Appendix: Endurance when the set/reset imbalance depends on the stored vacancy balance

**The result and its assumption**

Let x be the net number of oxygen vacancies that the switching region of a TiO₂ cell has lost since its centred state. One cycle changes x by Δ, the loss during reset minus the return during set. At x = +w too few vacancies remain and the cell is stuck at high resistance; at x = −w it is stuck at low resistance. If Δ has mean μ and variance s² in every cycle, the mean endurance from x = 0 in the diffusion limit is

T₀ = (w/μ) tanh(μw/s²), (1)

which tends to w²/s² as μ → 0. A positive μ is a drift towards stuck-high-resistance failure.

The assumption examined here is that the mean of Δ is the same at every x. It is replaced by a linear dependence,

m(x) = μ − κx. (2)

For κ > 0 a region that has already lost vacancies loses fewer in the next cycle. For κ < 0 the loss feeds itself. The other premises stay: Δ depends on the past through the current x alone, and its variance is s² at every x.

**Where the assumption enters**

Let T(x) be the mean number of cycles to failure from balance x. One cycle is spent and the count restarts from x + Δ, so T(x) = 1 + ⟨T(x + Δ)⟩. Expansion to second order in Δ gives

0 = 1 + m(x) T′ + ½[s² + m(x)²] T″.

Define the scaled quantities

y = x/w, θ = μw/s², β = κw²/s², τ = T s²/w².

Then m = (s²/w)(θ − βy), and m²/s² = (s/w)²(θ − βy)². The diffusion limit is s/w → 0 at fixed θ and β, with the third absolute moment of Δ of order s³. In this limit m² drops out beside s², as do the higher terms of the expansion and the overshoot at the boundaries. What remains is

½τ″ + (θ − βy) τ′ = −1, τ(±1) = 0, (3)

where primes now denote derivatives with respect to y. The assumption enters in the coefficient of τ′: a constant mean sets β = 0 and makes that coefficient the constant θ. With S = sinh 2θ and C = cosh 2θ, the solution is then

τ₀(y) = C/(θS) − y/θ − e^(−2θy)/(θS). (4)

At y = 0 it equals (C − 1)/(θS) = tanh θ/θ, which is (1).

**The first correction**

Write τ = τ₀ + βτ₁ + O(β²) at fixed θ. The terms of first order in (3) give

½τ₁″ + θτ₁′ = yτ₀′, τ₁(±1) = 0, (5)

with yτ₀′ = −y/θ + (2/S) y e^(−2θy). The first source term has the particular solution −y²/(2θ²) + y/(2θ³). The second has −[y²/(θS) + y/(θ²S)] e^(−2θy). Adding the homogeneous solutions gives

τ₁(y) = A − y²/(2θ²) + y/(2θ³) + [B − y²/(θS) − y/(θ²S)] e^(−2θy). (6)

Half the difference and half the sum of the two boundary conditions fix the constants:

B = [1/θ + 1/(2θ³) − C/(θ²S)]/S,
A = C/(θS) − 1/(2θ²) − BC.

At the centre τ₁(0) = A + B. With (C − 1)/S = tanh θ this becomes

τ₁(0) = 1/(θS) + tanh²θ/(2θ²) − tanh θ/(2θ³).

Division by τ₀(0) gives the corrected endurance

T ≈ (w/μ) tanh θ · [1 + βg(θ)],
g(θ) = 1/(2 sinh²θ) + tanh θ/(2θ) − 1/(2θ²). (7)

The sign of the correction is the sign of κ, because g > 0 for θ > 0. To see this, multiply 2g by θ² sinh²θ. The product is θ² − sinh²θ (1 − θ tanh θ). Since tanh θ < θ, the bracket is below 1 − tanh²θ = 1/cosh²θ. The subtracted term is therefore below tanh²θ, which is below θ².

Two limits show what the correction measures:

• Perfect balance, θ → 0: g → 1/3, and the relative correction is κw²/(3s²).

• Strong drift, θ → ∞: 2θg → 1, and the first-order relative correction approaches κw/(2μ). This is half the fractional fall of the mean loss between the centre and the stuck-high boundary. It agrees with the noise-free travel time ∫dx/(μ − κx) from 0 to w, expanded to first order in κ.

**Size in a TiO₂ cell**

The model cell has a cylindrical switching region of assumed radius 5 nm and assumed height 5 nm, with the oxygen-site density of rutile. The compiled lattice constants at 295 K are a = 4.59308 Å and c = 2.95889 Å (listed by Burdett 1987). The tetragonal cell holds four oxygen sites, so the density is 4/(a²c) = 64.1 nm⁻³ and the region has 2.52 × 10⁴ sites.

In the centred state an assumed fraction 0.05 of these sites is vacant. Failure is assumed to occur when this fraction has changed by 0.02 in either direction. The half-width of the window is then w = 503 vacancies.

The cycle statistics are also assumed: s = 2 vacancies and μ = 0.01 vacancies per cycle at the centre. The mean loss is assumed to fall by a fraction κw/μ = 0.2 between the centre and the stuck-high boundary. These values give θ = 1.26 and β = (κw/μ)θ = 0.252.

The plot below shows the weight g(θ) from (7), which depends on θ alone, together with its limits for perfect balance and strong drift. The weight falls from the first limit towards the second as the drift grows. The model cell lies between the two regimes, where g = 0.213 is below both limiting forms.

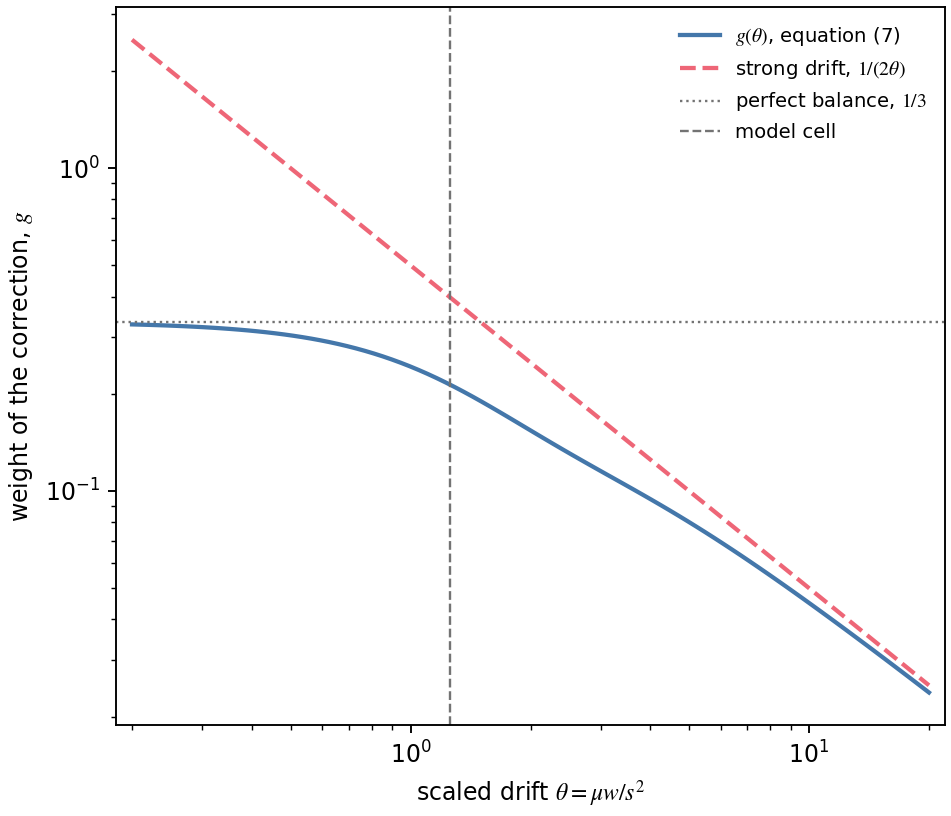

Mean endurance of the model cell:

• constant mean, equation (1): 4.28 × 10⁴ cycles
• first correction, T₀βg: 2300 cycles, or 5.37 percent of T₀
• corrected value, equation (7): 4.51 × 10⁴ cycles

Equation (3) can also be solved without expansion in β. Let φ(y) = 2θy − βy². Multiplication by 2e^φ turns (3) into (e^φ τ′)′ = −2e^φ. Two integrations with the boundary conditions give

τ(0) = 2[J(1) P − J(0)],
J(u) = ∫ from −1 to u of e^(−φ(y)) [∫ from −1 to y of e^(φ(z)) dz] dy,
P = ∫ from −1 to 0 of e^(−φ) dy / ∫ from −1 to 1 of e^(−φ) dy.

This yields 4.52 × 10⁴ cycles, which differs from the first-order value by 0.26 percent.

The ratio P is also the probability that the cell ends at the stuck-high boundary. As a function of the starting point this probability obeys ½h″ + (θ − βy)h′ = 0 with h(−1) = 0 and h(1) = 1, so h′ is proportional to e^(−φ). For the model cell P = 0.932; a constant mean gives 1/(1 + e^(−2θ)) = 0.925. With either rule, more than half of the failures are stuck-high-resistance failures.

Reversing the sign of κ at the same magnitude reverses the first correction: the mean endurance then falls to 4.05 × 10⁴ cycles at first order. A measured mean imbalance at the centred state therefore does not fix the endurance by itself. The slope of that imbalance with x is needed as well, and it enters through β with the weight g(θ).